# Surface loss of holes and the cooling of a hot plate

Many people expect holes created at a recombining surface to die sooner than holes created throughout the wafer. A hot metal plate in still air shows when this fails. Heat one face briefly, and the warmth spreads through the metal long before the air carries much away. From then on, the plate cools as a whole and the heated face no longer matters.

The figure shows the same contest, calculated from the diffusion equation for excess holes in a 200 µm germanium wafer. Both faces recombine, and loss in the bulk and at the rim is left out. The surface recombination velocity $S$ acts as the cooling coefficient: holes lost per area and time equal $S$ times their density at the face.

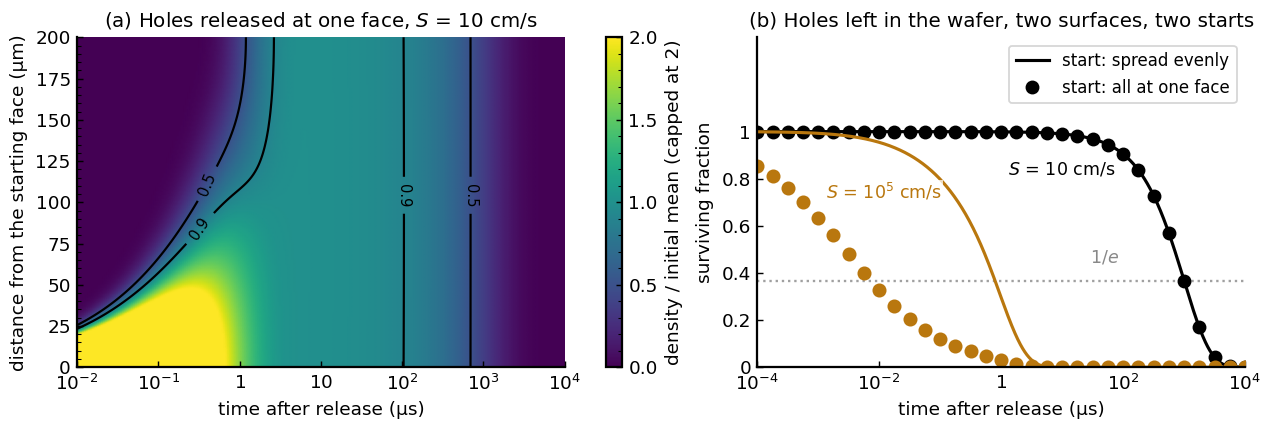

**What carries over.** In (a), find the time at which the colour becomes the same from bottom to top. At that time in (b), the black dots have barely left 1. The holes have forgotten their starting face before many are lost, so dots and line fall together. With thickness $W$ and two leaking faces, the lifetime is

$$\frac{W}{2S}=\frac{0.02\ \text{cm}}{2\times 10\ \text{cm/s}}=10^{-3}\ \text{s},$$

which you can check where the black curve meets the dotted $1/e$ line.

**What changes at a poor surface.** Raise $S$ to $10^5$ cm/s and the formula promises 0.1 µs. Mark that time on the $1/e$ line in (b): it falls between the two orange crossings, too late for one start and too early for the other. Holes released at the face are mostly lost before they can spread; evenly spread holes must first diffuse to a face. The thermal match is no longer metal in air but a centimetre-thick glass plate in fast-flowing water, where conduction inside the glass limits the cooling.

The deciding number is $SW/D$, the counterpart of the Biot number for the plate. With a diffusion coefficient $D\approx 46.5$ cm²/s, it is about 0.004 for the good surface and 43 for the poor one. Being born at the surface shortens a hole's life appreciably only when this number is not small.